\section*{Small-gap limits and bounds of regularised MP2: margin comments}

For a closed-shell reference with real orbitals, the second-order M{\o}ller--Plesset energy is a sum of terms, one for each double excitation $i<j\to a<b$ of spin orbitals:
\begin{equation}
E^{(2)}=-\sum_{i<j,\;a<b}\frac{V^2}{D},\qquad V=\langle ij||ab\rangle,\qquad D=\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j .
\label{mp2}
\end{equation}
Take $D>0$ and $V\neq0$. Let $\delta>0$ be an energy and let $\sigma,\kappa>0$ be inverse energies. Four replacements for the term $-V^2/D$ are
\begin{equation}
\begin{array}{ll}
\displaystyle e_\delta=-\frac{V^2}{D+\delta}, &
\displaystyle e_\sigma=-\frac{V^2\,(1-e^{-\sigma D})}{D},\\
\displaystyle e_\kappa=-\frac{V^2\,(1-e^{-\kappa D})^2}{D}, &
\displaystyle e_2=\frac{D-\sqrt{D^2+4|V|^2}}{2}.
\end{array}
\label{forms}
\end{equation}
With $V,\delta,\sigma,\kappa$ held fixed, the claim is
\begin{equation}
D\to0^+:\qquad e_\delta\to-\frac{V^2}{\delta},\quad e_\sigma\to-\sigma V^2,\quad e_\kappa\to0,\quad e_2\to-|V| .
\label{limits}
\end{equation}
The first, second and fourth limits are also the lower bounds of their forms. The third form has its minimum at a finite gap, $\kappa D=x_*$, where $x_*=$ 1.256, and there $e_\kappa=-C\kappa V^2$ with $C=$ 0.407.

\paragraph{Comment 1, on ``$e_\delta\to-V^2/\delta$''.}
The denominator $D+\delta$ increases with $D$ and tends to $\delta$. Hence $|e_\delta|$ decreases with $D$, and $|e_\delta|<V^2/\delta$ for every $D>0$.

\paragraph{Comment 2, on ``$e_\sigma$ comes from a cut Laplace integral''.}
For $D>0$ the reciprocal gap is $1/D=\int_0^\infty e^{-tD}\,dt$. Stopping the integral at $t=\sigma$ gives
\begin{equation}
\int_0^\sigma e^{-tD}\,dt=\frac{1-e^{-\sigma D}}{D}.
\label{laplace}
\end{equation}
On this interval $e^{-\sigma D}\le e^{-tD}\le1$, so that
\begin{equation}
\sigma e^{-\sigma D}\le\frac{1-e^{-\sigma D}}{D}\le\sigma .
\end{equation}
Both outer members tend to $\sigma$ as $D\to0^+$, which proves the second limit. The integrand in (\ref{laplace}) decreases with $D$ at each $t>0$, so $|e_\sigma|$ decreases with $D$ and stays below $\sigma V^2$.

\paragraph{Comment 3, on ``the square changes the limit to zero''.}
Expanding the square and applying (\ref{laplace}) to each part gives
\begin{equation}
\frac{(1-e^{-\kappa D})^2}{D}=\int_0^{\kappa}e^{-tD}\,dt-\int_{\kappa}^{2\kappa}e^{-tD}\,dt .
\end{equation}
At $D=0$ the two integrals both equal $\kappa$ and cancel. The rate follows from $0<1-e^{-\kappa D}\le\kappa D$:
\begin{equation}
0<|e_\kappa|\le\kappa^2V^2D .
\end{equation}
The third limit is therefore zero, and it is approached linearly in $D$.

\paragraph{Comment 4, on ``the minimum lies at $\kappa D=x_*$''.}
Put $x=\kappa D$. Then $|e_\kappa|=\kappa V^2f(x)$ with $f(x)=(1-e^{-x})^2/x$, and the quotient rule gives
\begin{equation}
f'(x)=\frac{2xe^{-x}(1-e^{-x})-(1-e^{-x})^2}{x^2}
=\frac{e^{-x}(1-e^{-x})}{x^2}\,h(x),\qquad h(x)=1+2x-e^x .
\end{equation}
The prefactor of $h$ is positive for $x>0$, so $f'$ has the sign of $h$. Now $h(0)=0$ and $h'(x)=2-e^x$. Thus $h$ rises from zero up to $x=\ln2$, then falls without bound, and it has one positive zero $x_*$. The function $f$ increases before $x_*$ and decreases after it, which makes $x_*$ the global maximum on $x>0$. The condition is
\begin{equation}
e^{x_*}=1+2x_* .
\label{root}
\end{equation}
Its numerical solution is $x_*=$ 1.2564. From (\ref{root}), $1-e^{-x_*}=2x_*/(1+2x_*)$, and therefore
\begin{equation}
C=f(x_*)=\frac{4x_*}{(1+2x_*)^2},\qquad |e_\kappa|\le C\kappa V^2 .
\label{C}
\end{equation}
This evaluates to $C=$ 0.4073.

\paragraph{Comment 5, on ``$e_2$ is a two-level energy''.}
Keep the reference and one doubly excited determinant, coupled by $V$, and take their diagonal energies as $0$ and $D$. The eigenvalues $e$ satisfy
\begin{equation}
\det\left(\begin{array}{cc}-e&V\\V&D-e\end{array}\right)=e^2-De-V^2=0 ,
\label{secular}
\end{equation}
and $e_2$ is the lower root. Multiplying and dividing by $D+\sqrt{D^2+4|V|^2}$ removes the difference of two nearly equal numbers at large $D$:
\begin{equation}
e_2=-\frac{2V^2}{D+\sqrt{D^2+4|V|^2}} .
\label{rational}
\end{equation}
The denominator increases with $D$ and tends to $2|V|$ as $D\to0^+$. Hence $|e_2|$ decreases with $D$, stays below $|V|$, and has the limit $|V|$. Equation (\ref{secular}) can also be written $e_2=-V^2/(D+|e_2|)$. The two-level form is thus a level shift whose $\delta$ equals the energy lowering itself.

\paragraph{Comment 6, on ``the limits have different powers of $V$''.}
The limits of $e_\delta$ and $e_\sigma$ are quadratic in $V$, and that of $e_2$ is linear in $|V|$. They agree for a given $|V|$ if $\delta=|V|$ and $\sigma=1/|V|$. With these choices the expansions to first order in $D$ are
\begin{equation}
e_\delta=-|V|+D+\cdots,\qquad e_\sigma=-|V|+\frac D2+\cdots,\qquad e_2=-|V|+\frac D2+\cdots .
\end{equation}
The $\sigma$ form then matches the slope of the two-level form as well as its limit. No finite $\kappa$ gives a match, since $e_\kappa\to0$ for each $\kappa$.

Whereas the $\delta$, $\sigma$ and two-level lowerings all rise towards $|V|$ as the gap closes, the $\kappa$ lowering passes through a maximum at $D/|V|=x_*=$ 1.256 and falls to zero. The plot shows $|e|/|V|$ for the four forms against $D/|V|$, with $\delta=|V|$ and $\sigma=\kappa=1/|V|$ held fixed. The $\sigma$ curve stays close to the two-level curve over the whole range, while the $\delta$ curve lies below both.

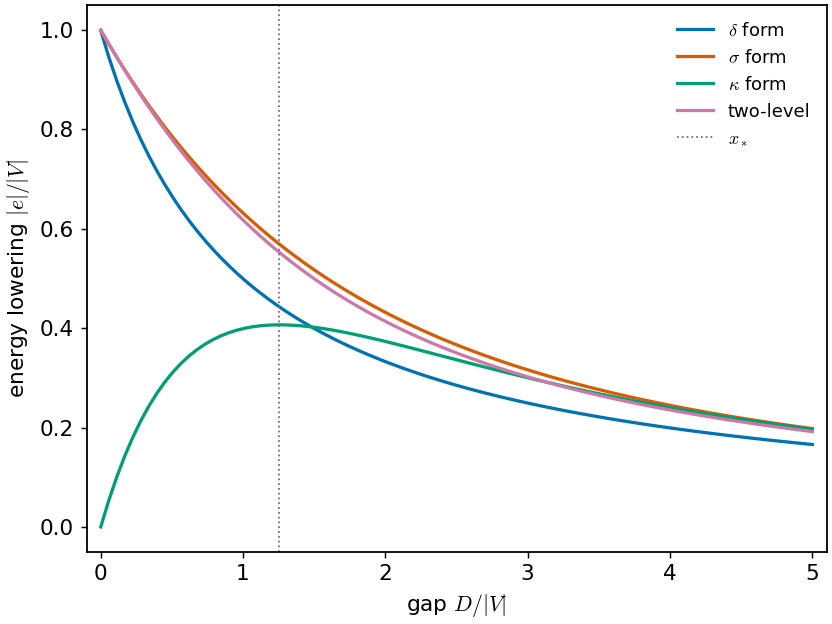

\paragraph{Comment 7, on ``removing the regulariser restores MP2''.}
At fixed $D>0$, letting $\delta\to0$, $\sigma\to\infty$ or $\kappa\to\infty$ returns $-V^2/D$. The order of limits matters. If $D\to0^+$ is taken first, $e_\kappa$ is zero for every $\kappa$ and remains zero as $\kappa\to\infty$; in the opposite order the term diverges.

\paragraph{Comment 8, on ``restricted dissociation closes the gap''.}
Consider a model of the triple bond of N$_2$: three independent electron pairs, one in the axial $p$ orbitals ($z$) and two in the perpendicular ones ($x$ and $y$). Each pair occupies two sites, one per atom, with hopping amplitude $-\tau$ ($\tau>0$) and on-site repulsion $U$. Site energies are set to zero, and all interactions between pairs are omitted.

Symmetry fixes the orbitals of a pair as $g=(a+b)/\sqrt2$ and $u=(a-b)/\sqrt2$. The restricted reference places both electrons in $g$, so each site holds half an electron of each spin and the mean field is $U/2$. Consequently
\begin{equation}
\varepsilon_g=-\tau+\frac U2,\qquad \varepsilon_u=\tau+\frac U2,\qquad D=2(\varepsilon_u-\varepsilon_g)=4\tau .
\end{equation}
The coupling of $g^2$ to $u^2$ is a sum over the two sites:
\begin{equation}
V=U\left(\frac14+\frac14\right)=\frac U2 .
\end{equation}
Stretching sends $\tau$, and with it $D$, to zero while $V$ keeps its value, so $-V^2/D$ diverges. The determinants $g^2$ and $u^2$ have energies $U/2\mp2\tau$, which differ by exactly $D$. Single excitations have odd parity and do not mix with them. For this model, $e_2$ is therefore the exact correlation energy of a pair.

\paragraph{Comment 9, a numerical illustration.}
Let the bond be stretched by $s$ from a reference length, with $\tau=\tau_0e^{-s/\ell}$. The assumed model parameters are $U=$ 10 eV, $\tau_0=$ 5 eV for the axial pair, $\tau_0=$ 3 eV for each perpendicular pair, and $\ell=$ 0.6 \AA. Then $V=$ 5.0 eV. The regularisers are set to $\delta=V$ and $\sigma=\kappa=1/V$. With $w=D/V$, the lowering per pair in units of $V$ is
\begin{equation}
\frac1w,\qquad \frac1{1+w},\qquad \frac{1-e^{-w}}w,\qquad \frac{(1-e^{-w})^2}w,\qquad \frac{\sqrt{w^2+4}-w}2
\end{equation}
for MP2, $\delta$, $\sigma$, $\kappa$ and two-level, respectively. Summing one axial and two perpendicular pairs gives the total lowering in eV:

\begin{center}
\begin{tabular}{cccccc}
\hline
$s$ (\AA) & MP2 & $\delta$ & $\sigma$ & $\kappa$ & two-level\\
\hline
0 & 5.42 & 3.94 & 5.02 & 4.65 & 4.80\\
1 & 28.7 & 9.73 & 11.5 & 4.79 & 11.4\\
2 & 152 & 13.6 & 14.2 & 1.41 & 14.2\\
3 & 804 & 14.7 & 14.9 & 0.290 & 14.9\\
\hline
\end{tabular}
\end{center}

The $\kappa$ lowering of a pair peaks where $4\kappa\tau_0e^{-s/\ell}=x_*$, that is, at
\begin{equation}
s_*=\ell\,\ln\frac{4\kappa\tau_0}{x_*} .
\end{equation}
This is 0.695 \AA\ for the axial pair and 0.388 \AA\ for the perpendicular pairs. By (\ref{C}), the total $\kappa$ lowering cannot exceed $3\kappa CV^2=$ 6.11 eV at any stretch.

As $s\to\infty$ the reference energy of each pair tends to $U/2=V$, whereas two separated sites with one electron each have energy zero. The two-level form supplies the missing $-V$ per pair, as do the $\delta$ and $\sigma$ forms with the parameters chosen here. The $\kappa$ form supplies nothing in this limit and leaves the model molecule $3U/2=$ 15.0 eV above its separated atoms.